\section*{Energy-balance upper bound on melt depth}

A laser pulse deposits the fluence $F_{\rm abs}$ in a crystal initially at $T_0$. Under the premises below, the greatest melt depth $d$ satisfies
\begin{equation}
d\le d_{\max}=\frac{F_{\rm abs}}{\rho\,[\,c\,(T_m-T_0)+L\,]} .
\label{bound}
\end{equation}
Here $\rho$ is the density of the crystal at $T_0$, $T_m$ its melting temperature, $L$ the latent heat per mass at $T_m$, and $c$ the mean specific heat of the solid between $T_0$ and $T_m$.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The sample fills $z\ge 0$ and all fields depend on $z$ and $t$ alone. The coordinate $z$ labels material by its depth in the initial crystal. A slice $dz$ of unit area therefore keeps the mass $\rho\,dz$, even if its thickness changes on heating or melting. Depths are thicknesses of original crystal.
\item \textbf{Mass and pressure.} No material is ablated or evaporated. The pressure is constant, and kinetic energy is left out of the balance.
\item \textbf{Sources.} The laser deposits the power density $S(z,t)\ge 0$, per volume of original crystal. There is no other heat release: no reaction, and no stored energy such as that of an amorphous layer.
\item \textbf{Boundaries.} The net heat lost through the surface up to time $t$ is $Q(t)\ge 0$. Deep in the sample the heat flux vanishes and the temperature stays at $T_0$.
\item \textbf{State.} Up to the time $t_m$ of greatest depth, the melt fills $0<z<s(t)$ and has $T\ge T_m$. The solid fills $z>s(t)$ and has $T\ge T_0$. Thus $d=s(t_m)$.
\item \textbf{Material.} $T_m>T_0$, $L>0$, and the specific heats $c_s(T)$ of the solid and $c_l(T)$ of the melt are positive.
\end{enumerate}

The fluence absorbed up to time $t$, and its final value, are
\begin{equation}
F(t)=\int_0^t\! dt'\int_0^\infty\! S(z,t')\,dz,
\qquad F_{\rm abs}=F(\infty).
\end{equation}
Since $S\ge0$, $F(t)\le F_{\rm abs}$. Reflected light is not part of $F_{\rm abs}$.

\subsection*{2. Balance of the whole column}

Let $h$ be the enthalpy per mass and $h_0$ its value in the solid at $T_0$. At constant pressure, the heat supplied to a column of fixed mass equals its enthalpy change. For the column $0<z<Z$ this heat is the absorbed energy, minus the loss through the surface, minus the heat conducted across $Z$. Let $Z\to\infty$. The last term vanishes by premise 4, and
\begin{equation}
\rho\int_0^\infty [h(z,t)-h_0]\,dz=F(t)-Q(t).
\label{balance}
\end{equation}
Conduction inside the column moves heat from one slice to another and cancels in this sum. The integral form also covers the jump of $h$ at the melt front.

\subsection*{3. Enthalpy of each phase}

For the solid,
\begin{equation}
h_s(T)-h_0=\int_{T_0}^{T}c_s(T')\,dT'.
\end{equation}
The mean specific heat is defined by
\begin{equation}
c=\frac{1}{T_m-T_0}\int_{T_0}^{T_m}c_s(T')\,dT'.
\label{meanc}
\end{equation}
A path to the melt at temperature $T$ heats the solid to $T_m$, melts it there, and heats the liquid to $T$. Enthalpy is a state function, so
\begin{equation}
h_l(T)-h_0=H+\int_{T_m}^{T}c_l(T')\,dT',
\qquad H=c\,(T_m-T_0)+L .
\label{hl}
\end{equation}

\subsection*{4. The bound}

Split the integral in (\ref{balance}) at the front and insert (\ref{hl}):
\begin{equation}
F(t)-Q(t)=\rho H s(t)+E_l(t)+E_s(t),
\label{split}
\end{equation}
with the overheat energy of the melt and the heat held by the remaining solid,
\begin{equation}
E_l=\rho\int_0^{s}\!dz\int_{T_m}^{T(z,t)}\!c_l\,dT',
\qquad
E_s=\rho\int_s^\infty\!dz\int_{T_0}^{T(z,t)}\!c_s\,dT'.
\end{equation}
Premises 5 and 6 give $E_l\ge0$ and $E_s\ge0$. Set $t=t_m$ and write $F_{\rm late}=F_{\rm abs}-F(t_m)\ge0$ for the energy absorbed after the greatest depth is reached. Then
\begin{equation}
\rho H d=F_{\rm abs}-F_{\rm late}-Q-E_s-E_l .
\label{identity}
\end{equation}
All four subtracted terms are nonnegative. Dropping them can only raise the right side, and division by $\rho H>0$ gives (\ref{bound}).

Division of (\ref{identity}) by $F_{\rm abs}$ gives the shortfall:
\begin{equation}
1-\frac{d}{d_{\max}}=\frac{F_{\rm late}+Q+E_s+E_l}{F_{\rm abs}} .
\label{shortfall}
\end{equation}
Each joule that does not go into bringing original crystal to liquid at $T_m$ lowers $d/d_{\max}$ by its share of the absorbed energy.

\subsection*{5. A sufficient condition for the temperature premise}

The inequalities $T\ge T_m$ in the melt and $T\ge T_0$ in the solid follow from conduction if the surface is insulated and the front is not colder than $T_m$ up to $t_m$. Take Fourier's law $q=-K\,\partial T/\partial z$, where $K>0$ is the conductivity referred to the material coordinate. Within the melt,
\begin{equation}
\rho c_l\,\frac{\partial T}{\partial t}
=\frac{\partial}{\partial z}\!\left(K\frac{\partial T}{\partial z}\right)+S .
\end{equation}

Define the undercooling $w=\max(T_m-T,0)$ and
\begin{equation}
G(w)=\int_0^w c_l(T_m-u)\,u\,du,\qquad
J(t)=\rho\int_0^{s(t)}G(w)\,dz .
\end{equation}
Both are nonnegative, and $G=0$ requires $w=0$. At the front $w=0$, so the moving limit adds nothing to $dJ/dt$. Where $w>0$, the heat equation reads $\rho c_l\,\partial_t w=\partial_z(K\partial_z w)-S$. Hence
\begin{align}
\frac{dJ}{dt}
&=\int_0^s w\,[\,\partial_z(K\partial_z w)-S\,]\,dz\nonumber\\
&=-\int_0^s K(\partial_z w)^2dz-\int_0^s wS\,dz\le0 .
\label{decay}
\end{align}
The boundary terms of the partial integration vanish: $\partial_zT=0$ at the insulated surface, and $w=0$ at the front and at each inner edge of an undercooled region. When melting starts, $s=0$ and so $J=0$. A nonnegative quantity that starts at zero and cannot grow stays zero. Therefore $w=0$, which means $T\ge T_m$ throughout the melt.

For the solid, repeat the step with $v=\max(T_0-T,0)$ and $c_s$ in place of $c_l$. Initially $v=0$. Before melting, the surface flux is zero; afterwards $v=0$ at the front, because $T\ge T_m>T_0$ there. Deep in the sample $v$ and the flux vanish. The same inequality gives $v=0$, so $T\ge T_0$ throughout the solid.

\subsection*{6. Heat in the solid and overheating as separate corrections}

Take $c_l$ constant and let $\Theta$ be the mean of $T-T_m$ over the melt at $t_m$. Define the equivalent heated thickness of the solid by
\begin{equation}
\ell=\frac{1}{c\,(T_m-T_0)}\int_d^\infty[h(z,t_m)-h_0]\,dz .
\end{equation}
Then $E_l=\rho c_l\Theta d$ and $E_s=\rho c(T_m-T_0)\ell$. Inserting these into (\ref{identity}) and collecting the terms in $d$ yields
\begin{equation}
d=\frac{F_{\rm abs}-F_{\rm late}-Q-\rho c(T_m-T_0)\,\ell}
{\rho\,(H+c_l\Theta)} .
\label{corrected}
\end{equation}
With the other quantities held fixed,
\begin{equation}
\frac{\partial d}{\partial\ell}=-\frac{c(T_m-T_0)}{H+c_l\Theta}<0,
\qquad
\frac{\partial d}{\partial\Theta}=-\frac{c_l\,d}{H+c_l\Theta}<0
\quad(d>0).
\end{equation}
At fixed values of the other quantities, more heat held at $t_m$ by the remaining solid (larger $\ell$) or more overheating of the melt (larger $\Theta$) means a smaller $d$.

If $\ell,\Theta,Q$ and $F_{\rm late}$ all tend to zero, (\ref{corrected}) tends to $d_{\max}$. States allowed by the energy balance thus come arbitrarily close to the bound, and the balance alone yields no smaller one.

\subsection*{7. Check on a solved conduction problem}

Let both phases have the same constant $\rho$, $c$ and diffusivity $\kappa=K/(\rho c)$. Light is absorbed in a vanishingly thin surface layer, with its power adjusted to hold the surface at $T_s>T_m$ from $t=0$. There is no surface loss. Write $a=T_s-T_m$ and $b=T_m-T_0$. With the front at $s=2\lambda\sqrt{\kappa t}$ and at temperature $T_m$,
\begin{align}
T_{\rm melt}&=T_s-a\,\frac{\operatorname{erf}\!\big(z/2\sqrt{\kappa t}\big)}{\operatorname{erf}\lambda},\\
T_{\rm solid}&=T_0+b\,\frac{\operatorname{erfc}\!\big(z/2\sqrt{\kappa t}\big)}{\operatorname{erfc}\lambda}.
\end{align}
Both satisfy the heat equation and the stated boundary values. At the front, the heat arriving from the melt minus the heat leaving into the solid supplies the latent heat:
\begin{equation}
\rho L\frac{ds}{dt}
=\frac{\rho c\kappa\,e^{-\lambda^2}}{\sqrt{\pi\kappa t}}
\left(\frac{a}{\operatorname{erf}\lambda}-\frac{b}{\operatorname{erfc}\lambda}\right).
\end{equation}
Since $ds/dt=\lambda\sqrt{\kappa/t}$, this becomes
\begin{equation}
\sqrt{\pi}\,\lambda\,\frac{L}{c}
=e^{-\lambda^2}\left(\frac{a}{\operatorname{erf}\lambda}-\frac{b}{\operatorname{erfc}\lambda}\right).
\label{stefan}
\end{equation}
As $\lambda\to0$ the right side exceeds the left; as $\lambda\to\infty$ the left exceeds the right. By continuity a positive root exists.

The absorbed fluence is the time integral of the flux entering at $z=0$:
\begin{equation}
F(t)=\int_0^t\frac{\rho c\kappa\,a}{\operatorname{erf}\lambda\,\sqrt{\pi\kappa t'}}\,dt'
=\frac{2\rho c\,a\sqrt{\kappa t}}{\sqrt\pi\,\operatorname{erf}\lambda}.
\end{equation}
Integrating the two temperature profiles and dividing by $F$ gives
\begin{align}
\frac{E_l}{F}&=1-e^{-\lambda^2},\\
\frac{E_s}{F}&=\frac{b}{a}\operatorname{erf}\lambda
\left(\frac{e^{-\lambda^2}}{\operatorname{erfc}\lambda}-\sqrt\pi\,\lambda\right).
\end{align}
The second bracket equals $(\sqrt\pi/\operatorname{erfc}\lambda)\int_\lambda^\infty\operatorname{erfc}\eta\,d\eta$ and is positive. Equation (\ref{split}) with $Q=0$ now predicts
\begin{equation}
\frac{\rho Hs}{F}=e^{-\lambda^2}-\frac{b}{a}\operatorname{erf}\lambda
\left(\frac{e^{-\lambda^2}}{\operatorname{erfc}\lambda}-\sqrt\pi\,\lambda\right)<1 .
\label{ratio}
\end{equation}
The direct route uses $H=cb+L$:
\begin{equation}
\frac{\rho Hs}{F}=\frac{\sqrt\pi\,\lambda\operatorname{erf}\lambda}{a}\left(b+\frac Lc\right).
\end{equation}
Eliminating $L/c$ with (\ref{stefan}) reproduces (\ref{ratio}). The solved problem therefore obeys the energy balance and stays below the bound at each time $t>0$.

The share $\rho Hs/F$ has a maximum at an intermediate surface overheating $a/b$, as the plot of the three energy shares for $L/c=b$ shows. At small $a/b$ most of the absorbed energy is heat in the remaining solid, while at large $a/b$ the overheating of the melt takes a growing share. The bound itself would need $\rho Hs/F=1$, and the maximum stays well below that.

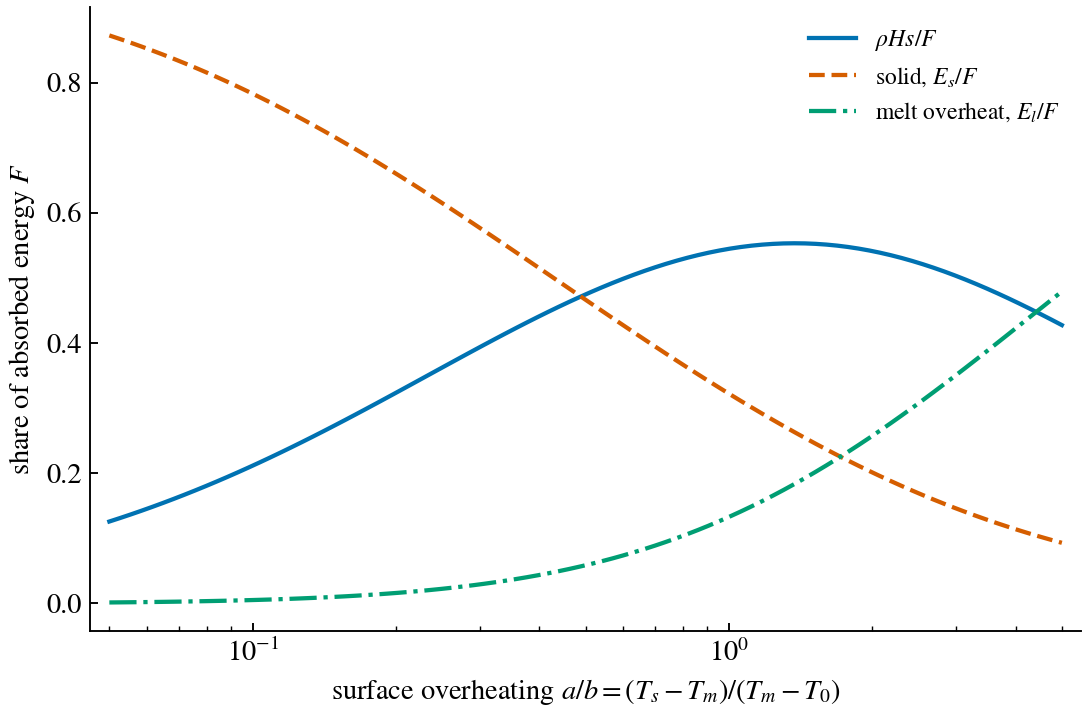

\subsection*{8. Illustration: bulk germanium}

A bulk germanium crystal at 300 K absorbs 0.3 J/cm$^2$ from a 248 nm pulse. The fluence is already the absorbed one, so the wavelength does not enter (\ref{bound}).

\textbf{Heat content.} Model the enthalpy of the solid by the Debye vibrational energy, with Debye temperature $\theta=373$ K (compiled value, Råsander 2015) and atomic mass $m=72.63$ amu. Up to a constant,
\begin{equation}
h_s(T)=\frac{9k_BT}{m}\left(\frac{T}{\theta}\right)^3
\int_0^{\theta/T}\frac{x^3}{e^x-1}\,dx .
\end{equation}

\textbf{Assumed parameters.} The model takes $\rho=5.3$ g/cm$^3$, $T_m=1200$ K and $L=500$ J/g. These three values are assumed, so the depths below are those of the model.

\textbf{Bound.} The heating term is
\begin{equation}
c(T_m-T_0)=h_s(T_m)-h_s(T_0)=303\ \mathrm{J/g},
\end{equation}
which corresponds to $c=0.337$ J/(g K). Adding $L$ gives $H=803$ J/g, or $\rho H=4.26$ kJ/cm$^3$. Hence
\begin{equation}
d\le d_{\max}=\frac{F_{\rm abs}}{\rho H}=705\ \mathrm{nm}.
\end{equation}

\textbf{A state below the bound.} Assume $\ell=300$ nm, $\Theta=200$ K, $c_l=0.4$ J/(g K), and $Q=F_{\rm late}=0$. Equation (\ref{corrected}) gives
\begin{equation}
d=538\ \mathrm{nm}.
\end{equation}
The solid below the melt holds 16.1 per cent of the absorbed energy, and the overheating of the melt holds 7.60 per cent. By (\ref{shortfall}), their sum is the relative shortfall of $d$ from $d_{\max}$.